Appendix: Resistance of a metal-coated polymer sphere in an anisotropic conductive film

Conventions

A polymer sphere carries a metal shell of inner radius r_i, outer radius R and thickness t = R − r_i. The metal has a uniform, isotropic resistivity ρ and obeys Ohm's law. The polymer core and the binder around the sphere are insulators, and the current is steady. Spherical coordinates r, θ, φ have their origin at the centre of the sphere, and the polar axis runs through the centres of the two contacts. Each contact is a cap of the outer surface whose edge is a circle of radius a < R. The cap has the half-angle θ₀, with sin θ₀ = a/R and 0 < θ₀ < π/2. The angle is measured at the centre of the sphere, from the axis to the edge of the cap. The symbol ln is the natural logarithm.

In Problems 1 to 5 the whole thickness of metal within a cap is at the potential of its pad. Problem 6 replaces this premise by pads that touch the outer surface alone.

Problem 1. The potential between two cones

The part of the shell with θ₁ < θ < θ₂ is a band. Its end faces are the cones θ = θ₁ and θ = θ₂, held at the potentials V₁ and V₂. Its inner and outer faces are insulated. Find the potential in the band.

Solution

Ohm's law is J = −(1/ρ)∇V, and a steady current has ∇·J = 0. With uniform ρ this gives ∇²V = 0. Insulated spherical faces require ∂V/∂r = 0 at r = r_i and at r = R.

Try a potential that depends on θ alone. It meets the condition on the spherical faces, and Laplace's equation becomes

(1/(r² sin θ)) d/dθ (sin θ dV/dθ) = 0.

Hence sin θ dV/dθ is a constant, written −C. The derivative of ln tan(θ/2) is

(1/2) / [sin(θ/2) cos(θ/2)] = 1/sin θ,

so integration from the first cone gives

V(θ) = V₁ − C ln[tan(θ/2)/tan(θ₁/2)].

The condition V(θ₂) = V₂ fixes the constant:

C = (V₁ − V₂) / ln[tan(θ₂/2)/tan(θ₁/2)].

No other solution exists. The difference u of two solutions obeys ∇²u = 0, vanishes on the end faces and has zero normal derivative on the spherical faces. Green's identity then makes the volume integral of |∇u|² equal to the surface integral of u ∂u/∂n, which is zero. So u is constant, and its value on the end faces makes it zero.

Problem 2. The resistance between two cones

Find the current through the band of Problem 1 and the resistance between its end faces.

Solution

The θ-component of the gradient is (1/r) dV/dθ, so the current density is

J_θ = −(1/(ρr)) dV/dθ = C/(ρ r sin θ).

A cone of angle θ cuts the shell in a surface with the area element 2πr sin θ dr. The current through it is

I = ∫ C/(ρ r sin θ) · 2πr sin θ dr = 2πtC/ρ,

with r running from r_i to R. Both r and sin θ cancel, so the same current crosses every cone, as charge conservation demands. Division of V₁ − V₂ by I gives

R₁₂ = [ρ/(2πt)] ln[tan(θ₂/2)/tan(θ₁/2)].

The derivation sets no upper limit on t/R: the cancellation of r makes the result hold for every thickness t < R when the end faces are equipotential cones.

The same result follows from rings in series. A ring of angular width dθ on a sphere of radius r has the length r dθ along the current and the circumference 2πr sin θ across it. For a shell of thickness t its resistance is

dR₁₂ = ρ dθ/(2πt sin θ),

and the integral of 1/sin θ restores the logarithm.

Problem 3. Two equal, opposite caps

Find the resistance R_shell between two opposite caps of radius a, and write it in terms of a/R.

Solution

The metal within each cap is at one potential, so the voltage drops in the band between θ₁ = θ₀ and θ₂ = π − θ₀. For the far edge,

tan(θ₂/2) = tan(π/2 − θ₀/2) = cot(θ₀/2).

The argument of the logarithm in Problem 2 becomes cot²(θ₀/2). The exponent 2 cancels the 2 in the prefactor:

R_shell = [ρ/(πt)] ln cot(θ₀/2), with sin θ₀ = a/R.

The half-angle identity cot(θ₀/2) = (1 + cos θ₀)/sin θ₀ removes the angle:

R_shell = [ρ/(πt)] ln{[R + √(R² − a²)]/a} = [ρ/(πt)] arcosh(R/a).

The last step uses arcosh x = ln[x + √(x² − 1)] with x = R/a.

Three consequences follow.

(i) At fixed ρ and t the resistance depends on the ratio a/R. A sphere twice as large with caps twice as wide has the same resistance.

(ii) For a → R the band shrinks to nothing and R_shell → 0. For a → 0 the resistance grows without limit, so a point contact has no finite resistance in this model.

(iii) The derivative with respect to the cap radius is

dR_shell/da = −[ρ/(πt)] R/[a√(R² − a²)] = −[ρ/(πt)]/(a cos θ₀).

It is negative: a wider cap lowers the resistance.

Problem 4. Small caps and unequal caps

(a) Find the form of R_shell for a ≪ R, with a bound on its error. (b) Find the resistance when the caps have different radii a₁ and a₂. (c) Show that, for a given sum a₁² + a₂², equal caps give the least resistance if both a₁²/R² and a₂²/R² are below 2/3.

Solution

(a) Put s = a/R and c = √(1 − s²). Then

ln[(1 + c)/s] = ln(2/s) − η, with η = ln[2/(1 + c)].

Since c < 1, η is positive. The inequality ln x < x − 1 for x ≠ 1 gives

η < 2/(1 + c) − 1 = (1 − c)/(1 + c) = s²/(1 + c)² < s².

Therefore

R_shell ≈ [ρ/(πt)] ln(2R/a),

and this form exceeds R_shell by less than [ρ/(πt)](a/R)². Expansion of η in s gives the leading term s²/4. In the small-cap form, halving a adds [ρ/(πt)] ln 2 to the resistance, whatever the starting value of a.

(b) Let θ_a and θ_b be the half-angles of the two caps, with sin θ_a = a₁/R and sin θ_b = a₂/R. The band runs from θ_a to π − θ_b, and Problem 2 gives

R_shell(a₁, a₂) = [ρ/(2πt)] [ln cot(θ_a/2) + ln cot(θ_b/2)]
= [ρ/(2πt)] [arcosh(R/a₁) + arcosh(R/a₂)].

This is the mean of the resistances of two spheres, one with two caps of radius a₁ and one with two caps of radius a₂. The equator is an equipotential that separates the two contributions.

(c) Put q = a²/R² and f(q) = arcosh(1/√q). Differentiation gives

f′(q) = −1/[2q√(1 − q)],
f″(q) = (1 − 3q/2)/[2q²(1 − q)^(3/2)].

The second derivative is positive for q < 2/3, so f is convex there. Convexity means

f(q₁) + f(q₂) ≥ 2f((q₁ + q₂)/2).

The right-hand side belongs to two equal caps with the same sum a₁² + a₂². The sum measures the total area of the two contact circles, so an equal division of that area gives the least resistance.

Problem 5. Where the voltage drops

Two equal caps of radius a contact the sphere. Find the two zones next to the cap edges that together hold half of R_shell, and the fraction of the free outer surface that they cover.

Solution

Let each zone reach from its cap edge to the angle θ_h, measured from the nearer pole. The band left between the zones is a band of the kind treated in Problem 3, with θ_h in place of θ₀. It must hold the other half of the resistance:

ln cot(θ_h/2) = (1/2) ln cot(θ₀/2), so tan(θ_h/2) = √tan(θ₀/2).

Put T = tan(θ₀/2). Then tan²(θ_h/2) = T and

cos θ_h = (1 − T)/(1 + T).

The square of this is (1 + T² − 2T)/(1 + T² + 2T). Division of numerator and denominator by 1 + T², with sin θ₀ = 2T/(1 + T²), gives

cos² θ_h = (1 − sin θ₀)/(1 + sin θ₀).

Since cos² θ₀ = (1 − sin θ₀)(1 + sin θ₀), the ratio of the cosines is

cos θ_h/cos θ₀ = 1/(1 + sin θ₀).

The area of a spherical zone is proportional to the difference of the cosines of its edges. The two zones therefore cover the fraction

(cos θ₀ − cos θ_h)/cos θ₀ = sin θ₀/(1 + sin θ₀) = a/(R + a)

of the outer surface between the caps. As a/R falls, half of the resistance is held by an ever smaller fraction of the surface.

The zones are in series and carry the same current, so they also release half of the Joule heat. The local heat per volume is ρJ_θ², and J_θ is proportional to 1/(r sin θ). At equal r, the heat per volume at a cap edge is (R/a)² times that at the equator.

Problem 6. Pads that touch the outer surface alone

Let each pad now fix the potential on the outer surface of its cap, while the metal beneath has the resistivity ρ. All other surfaces of the complete shell are insulated. Let R_pad be the resistance between the pads, and let δ = t/r_i be smaller than θ₀. Show that

R_shell ≤ R_pad ≤ R_shell + [ρ/(πt)] · 2δ/[3 sin(θ₀ − δ)].

Solution

The tool is Thomson's principle. Compare all current fields with zero divergence that carry a given current I from one equipotential contact to the other and do not cross insulated surfaces. The true field J has the least dissipation, and that dissipation is I² times the resistance. To prove it, write a trial field as J + j. The cross term in the dissipation is 2ρ∫J·j dV = −2∫∇V·j dV, with dV the volume element. Because ∇·j = 0, it equals −2 times the surface integral of V j·n. This vanishes, since j does not cross the insulated surfaces and carries no net current through either contact. What remains is the dissipation of J plus the non-negative term ρ∫j² dV.

Lower bound. The true field of the complete shell carries I through both cones θ = θ₀ and θ = π − θ₀. Within the band between them it is a permitted trial field for Problem 3, so it dissipates at least I²R_shell there. The metal under the caps adds a non-negative amount. Hence R_pad ≥ R_shell.

Upper bound. Choose a trial field. Between the two cones take the field of Problem 2, J_θ = K/(r sin θ) with K = I/(2πt). Under the first cap let the current enter in the strip β < θ < θ₀, where β = θ₀ − δ. In this strip put g(θ) = (θ − β)/δ and

J_θ = K g/(r sin θ), J_r = −K (r − r_i)/(δ r² sin θ).

For θ < β the trial field is zero. In the strip the two parts of the divergence are

(1/r²) ∂(r²J_r)/∂r = −K/(δ r² sin θ),
(1/(r sin θ)) ∂(sin θ J_θ)/∂θ = +K/(δ r² sin θ),

and they cancel. J_r vanishes at the inner face. J_θ is continuous at θ = β and at θ = θ₀, so no charge collects on these cones. The mirror image of this field, with the current reversed so that it leaves, serves the second cap.

The dissipation in one strip is the volume integral of ρ(J_θ² + J_r²):

P = 2πρK² { t ∫ g²/sin θ dθ + (1/δ²) ∫ dθ/sin θ · ∫ (r − r_i)²/r² dr }.

In the strip sin θ ≥ sin β, and in the shell r ≥ r_i. The angular integrals are therefore at most δ/(3 sin β) and δ/sin β, and the radial integral is at most t³/(3r_i²). With δ = t/r_i both terms in the braces have the same bound, tδ/(3 sin β), and

P/I² ≤ [ρ/(2πt)] · 2δ/(3 sin β).

Two strips give twice this amount. Added to R_shell, it is the stated upper bound.

For t → 0 at fixed a and R, δ → 0 and the added term becomes a vanishing fraction of R_shell. The formula of Problem 3 is thus the thin-shell limit for pads that touch the outer surface alone.

Problem 7. A 5 µm sphere with an 80 nm copper shell

A polymer sphere has the outer diameter 2R = 5 µm, which includes a copper shell of thickness t = 80 nm. The resistivity of the shell is an assumed parameter of the model, ρ = 30 nΩ m. The contact radii are also assumed: 0.25 µm, 0.5 µm and 1 µm. Interface resistance between pad and shell is set to zero.

(a) Find R_shell for two equal caps of each radius, and the upper bound for pads that touch the outer surface alone. (b) Locate half of the resistance for a = 0.5 µm. (c) Find the resistance for one cap of 0.25 µm and one of 1 µm, and compare it with equal caps of the same total contact area. (d) A sphere of this model gives a made-up reading of 350 mΩ between equal caps. Which contact radius follows?

Solution

(a) The prefactor is ρ/(πt) = 119 mΩ. For a = 0.5 µm the half-angle is θ₀ = arcsin(a/R) = 11.5°, and ln cot(θ₀/2) = 2.29. The product is

R_shell = 274 mΩ.

The small-cap form [ρ/(πt)] ln(2R/a) gives 275 mΩ.

For the upper bound, r_i = 2.42 µm and δ = t/r_i = 0.0331, which is below θ₀ for all three caps. The results are:

a = 0.25 µm: R_shell = 357 mΩ, upper bound 397 mΩ
a = 0.5 µm: R_shell = 274 mΩ, upper bound 289 mΩ
a = 1 µm: R_shell = 187 mΩ, upper bound 194 mΩ

By Problem 6, the resistance between pads that touch the outer surface alone lies between the two values of each line.

(b) Problem 5 gives θ_h = 2 arctan √tan(θ₀/2) = 35.3°. The two zones between the cap edges and this angle hold half of R_shell. They cover the fraction a/(R + a) = 0.167 of the outer surface between the caps. At equal r, the heat per volume at a cap edge is 25 times that at the equator.

(c) By Problem 4 the resistance with unequal caps is the mean of the first and third values of R_shell:

R_shell(a₁, a₂) = 272 mΩ.

Equal caps with the same total contact area have the radius √[(a₁² + a₂²)/2] = 0.729 µm and the resistance 227 mΩ. This is the lower of the two values, in accord with the convexity argument.

(d) Inversion of R_shell = [ρ/(πt)] arcosh(R/a) gives

a = R/cosh(πtR_shell/ρ) = 0.266 µm

if the metal within each cap is at the potential of its pad. If the pads touch the outer surface alone, R_pad ≥ R_shell(a). Since R_shell falls as a grows, the value just found is then a lower bound on the contact radius. The upper bound of Problem 6 also falls as a grows. Setting it equal to the reading gives a ≤ 0.331 µm. For pads on the outer surface, the reading therefore places the contact radius of the model sphere between 0.266 µm and 0.331 µm.

The line of the 350 mΩ reading crosses R_shell at a = 0.266 µm and the upper bound on R_pad at a = 0.331 µm, and the gap between the two curves narrows as the caps widen. Both curves are plotted against the radius a of two equal caps, with 2R = 5 µm, t = 80 nm and ρ = 30 nΩ m held fixed.

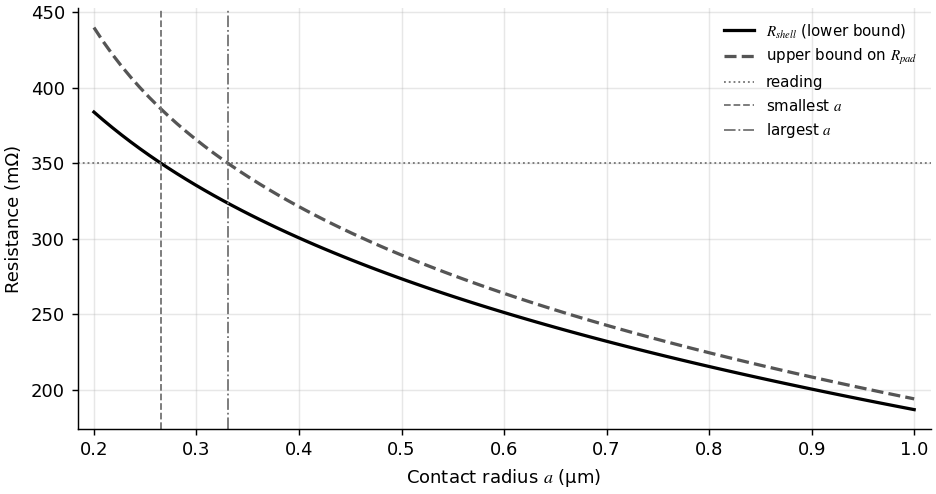

